\section*{How does the double layer at an emitting cathode respond when one condition is changed?}

\subsection*{Question}

My model of a xenon ion source for ion-beam etching has a flat electron-emitting cathode facing the discharge plasma. The plasma is $V=$ 30 V above the cathode and sends it a current density $J_i=$ 2 mA/cm$^2$ of Xe$^+$ ions of mass $M=$ 131.29 amu. I assume that the cathode can emit up to $J_s=$ 3 A/cm$^2$.

For cold electrons and ions streaming against each other through a collisionless double layer with zero field at both edges, Langmuir's relation gives $J_e/J_i=\sqrt{M/m}$, with $m$ the electron mass, and each current is 1.865 times its single-species Child--Langmuir value. The first statement contains no voltage, while the second contains $V^{3/2}$. How can both hold? And what happens to the electron current and to the thickness of the layer if I make one of these changes at a time?

\begin{enumerate}
\item The voltage is doubled.
\item The ion current is doubled.
\item The feed gas is changed from xenon to argon.
\item Some of the ions are doubly charged.
\item The cathode is made to emit more, or less.
\item The ions enter the layer with a small kinetic energy.
\end{enumerate}

I would like the sign of each effect from an argument, and then its size from a calculation.

\subsection*{Answer}

Both statements hold because the thickness of the layer is an unknown. The current ratio is a momentum balance, and it fixes $J_e$ once the plasma has fixed $J_i$. The Child--Langmuir relation with its extra factor then fixes the thickness. Your six changes can all be worked out from the momentum balance, so I derive that first.

\subsubsection*{Premises and conventions}

The layer is planar and steady, with the cathode at $x=0$ and the plasma edge at $x=d$. The potential $\phi$ rises monotonically from $0$ at the cathode to $V$ at the plasma edge, and $u=\phi/V$. The field points toward the cathode, and $E=d\phi/dx$ denotes its magnitude. The current densities $J_e$ and $J_i$ are magnitudes too, $e$ is the elementary charge, and the formulas are in SI units.

Electrons start from rest at the cathode and singly charged ions start from rest at the plasma edge. Both move nonrelativistically, without collisions, ionisation or a magnetic field, and each stream is absorbed at the opposite edge. The layer contains no other particles, so plasma electrons, trapped particles and secondary electrons are excluded. The ion mass is taken equal to the atomic mass.

The field vanishes at the plasma edge. The values of $V$ and $J_i$ are imposed independently, so a change of $J_e$ does not act back on $J_i$. The cathode delivers $J_s$ if the layer can carry that much, and otherwise the largest current for which a steady solution exists. Changes 4 and 6 each relax one premise about the ions and keep the rest.

\subsubsection*{The current ratio is a momentum balance}

Energy conservation gives the speeds $v_e=\sqrt{2eVu/m}$ and $v_i=\sqrt{2eV(1-u)/M}$. A stream of singly charged particles carries the particle flux $J/e$, and its momentum flux is this number times the momentum of one particle. The two momentum fluxes are therefore $P_e\sqrt{u}$ and $P_i\sqrt{1-u}$, where
\begin{equation}
P_e=J_e\sqrt{\frac{2mV}{e}},\qquad P_i=J_i\sqrt{\frac{2MV}{e}}
\label{eq:P}
\end{equation}
are their values on arrival. The charge densities have the magnitudes $J_e/v_e$ and $J_i/v_i$, so Poisson's equation reads
\begin{equation}
\varepsilon_0\frac{d^2\phi}{dx^2}=\frac{J_e}{v_e}-\frac{J_i}{v_i}
=\frac{1}{2V}\left(\frac{P_e}{\sqrt{u}}-\frac{P_i}{\sqrt{1-u}}\right).
\label{eq:poisson}
\end{equation}
At a given voltage, a stream's current and mass thus enter the space charge through its momentum flux alone.

Multiply Eq.~\eqref{eq:poisson} by $d\phi/dx$ and integrate from the plasma edge, where $u=1$ and $E=0$. With $b=P_e/P_i$ the result is
\begin{equation}
\frac{\varepsilon_0E^2}{2}=P_i\,g_b(u),\qquad g_b(u)=\sqrt{1-u}-b\left(1-\sqrt{u}\right).
\label{eq:first}
\end{equation}
Setting $u=0$ gives the field $E_c$ at the cathode:
\begin{equation}
\frac{\varepsilon_0E_c^2}{2}=P_i-P_e .
\label{eq:balance}
\end{equation}
The left side cannot be negative, so there is no steady solution with $b>1$. For $0\le b\le 1$ the function $g_b$ is positive throughout $0<u<1$, because $\sqrt{u}+\sqrt{1-u}>1$ there. The largest electron current is therefore reached at $b=1$, where the cathode field vanishes. By Eq.~\eqref{eq:P} this limiting current $J_L$ obeys
\begin{equation}
\frac{J_L}{J_i}=\sqrt{\frac{M}{m}},
\label{eq:ratio}
\end{equation}
and the cathode delivers $J_e=\min(J_s,J_L)$.

With zero field at both edges, the net electric force on the charge in the layer is zero, so the two streams gain equal and opposite momentum per unit time. One ion gains $\sqrt{M/m}$ times the momentum of one electron. Hence $\sqrt{M/m}$ electrons must cross for each ion.

\subsubsection*{The thickness and the factor 1.865}

Define the field scale $E_0=\sqrt{2P_i/\varepsilon_0}$, so that $E=E_0\sqrt{g_b}$. Integrating $dx=V\,du/E$ across the layer gives
\begin{equation}
d=\frac{V}{E_0}\,I(b),\qquad I(b)=\int_0^1\frac{du}{\sqrt{g_b(u)}} .
\label{eq:d}
\end{equation}
Square this, insert $P_i$ from Eq.~\eqref{eq:P}, and use $J_e=bJ_i\sqrt{M/m}$:
\begin{equation}
J_i=\Gamma\,\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{d^2},\qquad
J_e=b\,\Gamma\,\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{m}}\,\frac{V^{3/2}}{d^2},
\label{eq:child}
\end{equation}
where $\Gamma=\tfrac{9}{16}I^2$. Without electrons, $I(0)=4/3$ and $\Gamma=1$, which is the Child--Langmuir law for the ions. At $b=1$ both currents exceed their single-species values, taken at the same $V$ and $d$, by the same factor $\Gamma(1)$.

To evaluate it, put $u=\sin^2\theta$ and then $\sin(\theta/2-\pi/8)=k\sin t$ with $k=\sin(\pi/8)$. This turns $g_1$ into $2^{3/2}k^2\cos^2t$, and the integral becomes
\begin{equation}
\begin{aligned}
I(1)&=2^{5/4}\int_0^{\pi/2}\frac{1-8k^2\sin^2t\,(1-k^2\sin^2t)}{\sqrt{1-k^2\sin^2t}}\,dt\\
&=\frac{2^{5/4}}{3}\left[4\sqrt2\,\mathsf{E}(k)-\left(1+2\sqrt2\right)\mathsf{K}(k)\right],
\end{aligned}
\label{eq:I1}
\end{equation}
where $\mathsf K$ and $\mathsf E$ are the complete elliptic integrals of the first and second kind with modulus $k$. The values are $I(1)=$ 1.8210 and $\Gamma(1)=$ 1.865. The factor exceeds one because each stream cancels part of the other's space charge, so more current is needed to produce the same potential drop over the same distance.

\subsubsection*{The reference case}

For your numbers $\sqrt{M/m}=$ 489, so $J_L=$ 0.978 A/cm$^2$. This is below the assumed $J_s$, and the layer is at $b=1$. The field scale is $E_0=$ 202 V/mm, and Eq.~\eqref{eq:d} gives a thickness of 0.270 mm. I call this electron current $J_{e0}$ and this thickness $d_0$. They and all the numbers below belong to the model defined above.

As long as $J_s\ge J_L$, the value $b=1$ is maintained and the shape of the potential profile does not change. Equations~\eqref{eq:ratio} and \eqref{eq:d} then give the scaling laws
\begin{equation}
J_e\propto J_i\,M^{1/2},\qquad
d\propto\frac{V}{\sqrt{P_i}}\propto V^{3/4}J_i^{-1/2}M^{-1/4}.
\label{eq:scaling}
\end{equation}

\subsubsection*{1. Doubling the voltage}

\emph{Reasoning.} Every electron and every ion gains $\sqrt2$ times as much momentum as before. The balance is undisturbed, so the electron current does not change. The field grows as $\sqrt{P_i}$, that is as $V^{1/4}$, which is slower than the voltage it has to produce. The layer must become thicker.

\emph{Calculation.} By Eq.~\eqref{eq:scaling}, $J_e$ stays at 0.978 A/cm$^2$ and $d$ grows by the factor $2^{3/4}=$ 1.68, to 0.455 mm. The combination $V^{3/2}/d^2$ in Eq.~\eqref{eq:child} is unchanged, which reconciles the two statements in your question. The power per unit area $J_eV$ that the electrons carry into the plasma doubles, from 29.4 to 58.7 W/cm$^2$.

A $V^{3/2}$ dependence of the currents requires a different constraint. If $d$ is held fixed and both edges supply as many particles as the space charge admits, Eq.~\eqref{eq:child} raises both currents by $2^{3/2}=$ 2.83, and their ratio is again unchanged.

\subsubsection*{2. Doubling the ion current}

\emph{Reasoning.} At the old electron current the extra ions would make $P_i$ larger than $P_e$. By Eq.~\eqref{eq:balance} a field would then appear at the cathode, directed so as to pull electrons out. The electron current rises until this field is cancelled. Both charge densities are then higher at each value of the potential, so the same voltage is dropped over a shorter distance.

\emph{Calculation.} The electron current doubles to 1.96 A/cm$^2$, which is still below $J_s$. The thickness falls by the factor $1/\sqrt2$, to 0.191 mm. Each additional ion releases 489 additional electrons.

This proportionality ends when $J_L$ reaches $J_s$, at $J_i=J_s\sqrt{m/M}=$ 6.13 mA/cm$^2$ for the assumed cathode. Beyond that point $J_e$ stays at $J_s$ and $b$ falls below one, which is the regime of change 5.

\subsubsection*{3. Argon in place of xenon}

\emph{Reasoning.} Keep $J_i$ and $V$ fixed. Lighter ions cross faster, so the same current puts less positive charge into the layer and carries less momentum. It balances a smaller electron current. With less charge of both signs, the layer needs more room to drop the same voltage.

\emph{Calculation.} For Ar$^+$ of mass $M'=$ 39.95 amu, the Langmuir ratio is 270. The electron current is multiplied by $\sqrt{M'/M}=$ 0.552 and becomes 0.540 A/cm$^2$. The thickness is multiplied by $(M/M')^{1/4}=$ 1.35 and becomes 0.364 mm.

The effect depends on what is held fixed. If the argon current is raised to $J_i\sqrt{M/M'}=$ 3.63 mA/cm$^2$, then $P_i$ is restored, and with it $J_{e0}$ and $d_0$. For any ion supply that scales as $M^{-1/2}$, the electron current and the thickness are independent of the gas.

\subsubsection*{4. Doubly charged ions}

\emph{Reasoning.} An Xe$^{2+}$ ion gains $\sqrt2$ times the momentum of an Xe$^+$ ion but carries twice the charge. It therefore brings less momentum per unit charge and more momentum per particle. At a fixed ion current, replacing Xe$^+$ by Xe$^{2+}$ must lower $J_e$ and thicken the layer. At a fixed particle flux both signs reverse.

\emph{Calculation.} Ions of charge $Ze$ that start from rest have the speed $\sqrt{2ZeV(1-u)/M}$. If they carry the current density $J_Z$, their particle flux is $J_Z/(Ze)$ and their momentum flux is $J_Z\sqrt{2MV/(Ze)}\,\sqrt{1-u}$. The dependence on $u$ is the same for each charge state, and so is that of the charge density. Equations~\eqref{eq:first}, \eqref{eq:balance} and \eqref{eq:d} thus hold with $P_i$ summed over the charge states.

Let Xe$^{2+}$ carry a fraction $f$ of the unchanged total ion current. Then $P_i$ is multiplied by a factor $\chi$, and
\begin{equation}
\chi=1-f+\frac{f}{\sqrt2},\qquad \frac{J_e}{J_{e0}}=\chi,\qquad \frac{d}{d_0}=\chi^{-1/2}.
\label{eq:chi}
\end{equation}
For $f=$ 0.2 the electron current falls by 5.9\% and the thickness grows by 3.1\%.

If instead the same fraction $f$ of an unchanged particle flux is doubly charged, those ions carry $2f$ times the original current. The factor becomes $\chi=1-f+\sqrt2\,f$. The electron current then rises by 8.3\% and the thickness falls by 3.9\%.

\subsubsection*{5. Changing the emission}

\emph{Reasoning.} Raising $J_s$ changes nothing, because the layer already carries its largest electron current. Lowering $J_s$ also changes nothing until it reaches $J_L$. Below that, the electrons no longer balance the ion momentum, and a field at the cathode makes up the difference. Less of the ions' charge is cancelled, so the field is stronger and the layer is \emph{thinner}. This differs from change 3, where a smaller electron current went with a thicker layer because the ion charge had been reduced as well.

\emph{Calculation.} Now $J_e=J_s$ and $b=J_s/J_L<1$, while $E_0$ keeps its reference value. Equations~\eqref{eq:balance} and \eqref{eq:d} give
\begin{equation}
E_c=E_0\sqrt{1-b},\qquad \frac{d}{d_0}=\frac{I(b)}{I(1)} .
\label{eq:starved}
\end{equation}
Since $\partial g_b/\partial b=-(1-\sqrt u)$ is negative inside the layer, lowering $b$ raises the field at every value of the potential and lowers $I(b)$. This proves the sign.

For $b=$ 0.5, numerical integration gives $I=$ 1.491. The thickness is then 0.221 mm, a fall of 18\%, and the cathode field is 143 V/mm. With the emission switched off, the cathode field is $E_0$ and the layer is the Child--Langmuir ion sheath. Its thickness is $d_0/\sqrt{\Gamma(1)}=$ 0.198 mm, so the whole range of emission changes the thickness by a factor of 1.37.

The square root in Eq.~\eqref{eq:starved} makes the cathode field respond more strongly than the thickness to a small shortfall of emission. At $b=$ 0.99 the field has already reached 0.10 of $E_0$, while the thickness is still 0.992 of $d_0$.

\subsubsection*{6. Ions that enter with kinetic energy}

\emph{Reasoning.} The balance involves the momentum gained inside the layer. An ion gains the momentum $e\,|d\phi|/v_i$ in crossing a potential interval $d\phi$. An ion that is already moving is faster at each value of the potential and so gains less momentum from the same voltage. Fewer electrons are needed to balance it, so $J_e$ falls. The entry momentum grows as the square root of the entry energy, so a small energy should have a disproportionately large effect. Both streams are less dense at each value of the potential, so the layer should thicken.

\emph{Calculation.} Let every ion enter with the kinetic energy $\eta eV$, directed toward the cathode, and keep the definition of $P_i$ in Eq.~\eqref{eq:P}. In the ion speed and in Eq.~\eqref{eq:poisson}, $1-u$ is replaced by $1+\eta-u$. The ion momentum flux now rises from $P_i\sqrt\eta$ to $P_i\sqrt{1+\eta}$. Zero field at both edges requires this gain to equal $P_e$, so
\begin{equation}
\frac{J_e}{J_i}=r\sqrt{\frac Mm},\qquad
r=\sqrt{1+\eta}-\sqrt\eta=1-\sqrt\eta+\frac{\eta}{2}+O(\eta^2).
\label{eq:r}
\end{equation}
The first integral, taken from the cathode, is $E=E_0\sqrt{G}$ with
\begin{equation}
G(u)=r\sqrt u+\sqrt{1+\eta-u}-\sqrt{1+\eta}.
\label{eq:G}
\end{equation}
This function is concave and vanishes at $u=0$ and $u=1$. It is therefore positive in between, and the thickness follows from Eq.~\eqref{eq:d} with $G$ in place of $g_b$.

The sign of the change in thickness follows from
\begin{equation}
2\,\frac{\partial G}{\partial\eta}=\left(\frac{1}{\sqrt{1+\eta}}-\frac{1}{\sqrt\eta}\right)\sqrt u
+\frac{1}{\sqrt{1+\eta-u}}-\frac{1}{\sqrt{1+\eta}} .
\label{eq:dG}
\end{equation}
The right side vanishes at both edges and is convex in $u$, so it is negative inside. Raising $\eta$ weakens the field at every interior value of the potential, and $d$ grows.

For an assumed entry energy of 1.5 eV, $\eta=$ 0.050 and $r=$ 0.801. An entry energy of 5.0\% of $eV$ thus lowers the electron current by 20\%, to 0.784 A/cm$^2$. The integral in Eq.~\eqref{eq:d} becomes 2.418, and the thickness grows by 33\%, to 0.359 mm. Equation~\eqref{eq:child} holds with this integral and with $b=r$. The ion current is then 3.29 times its Child--Langmuir value and the electron current 2.64 times its own, so the common factor 1.865 is a property of streams that start from rest.

\subsubsection*{The changes side by side}

Each row differs from the reference case by the one change named.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $J_e$ (A/cm$^2$) & $J_e/J_{e0}$ & $d/d_0$ & $E_c$ (V/mm)\\
\hline
None & 0.978 & 1 & 1 & 0\\
$V$ doubled & 0.978 & 1 & 1.68 & 0\\
$J_i$ doubled & 1.96 & 2 & 0.707 & 0\\
Argon, same $J_i$ & 0.540 & 0.552 & 1.35 & 0\\
Xe$^{2+}$, same ion current & 0.921 & 0.941 & 1.03 & 0\\
Xe$^{2+}$, same particle flux & 1.06 & 1.08 & 0.961 & 0\\
$J_s$ raised & 0.978 & 1 & 1 & 0\\
$J_s$ lowered below $J_L$ & 0.489 & 0.5 & 0.819 & 143\\
No emission & 0 & 0 & 0.732 & 202\\
Ions enter with 1.5 eV & 0.784 & 0.801 & 1.33 & 0\\
\hline
\end{tabular}
\end{center}

At fixed voltage, the thickness distinguishes the two ways of losing electron current. When the loss comes from the ions gaining less momentum, as in changes 3, 4 and 6, the cathode field stays zero and the layer thickens. When it comes from a shortfall of emission, as in change 5, a cathode field appears and the layer thins.

This contrast between the two ways of losing current is drawn in the figure, which shows $d/d_0$ from Eq.~\eqref{eq:d} against $J_e/J_{e0}$ at fixed $V=$ 30 V and $J_i=$ 2 mA/cm$^2$, with points for the cases in the table. Going left from the reference case, lighter or more highly charged ions thicken the layer as $(J_e/J_{e0})^{-1/2}$, and ions that enter with kinetic energy thicken it more for the same loss of current. A shortfall of emission instead thins it toward the Child--Langmuir ion sheath at $d/d_0=$ 0.732.

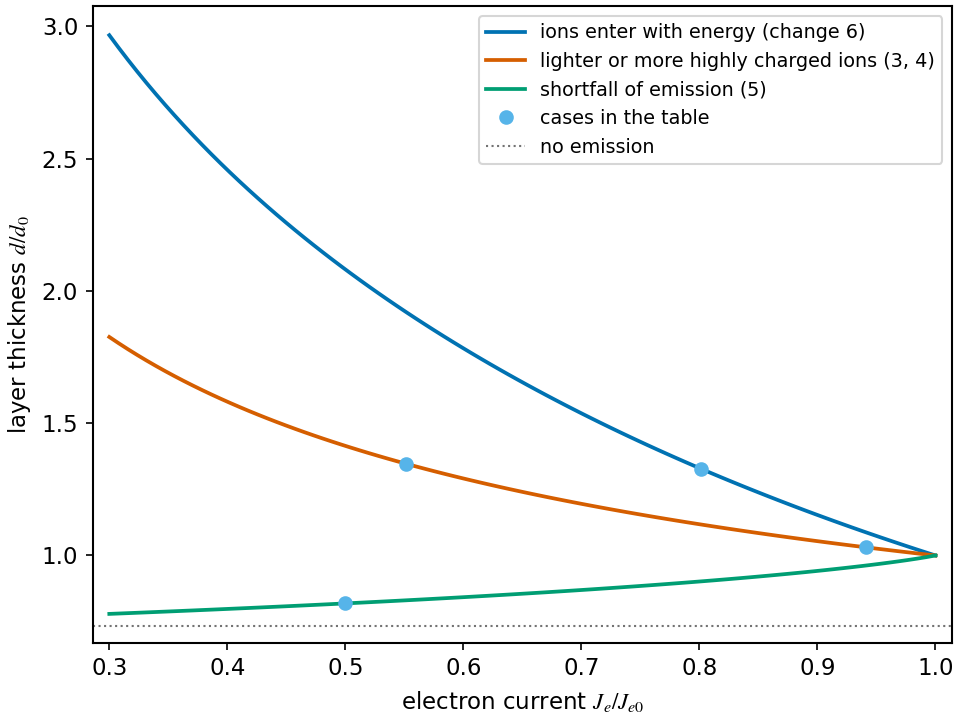

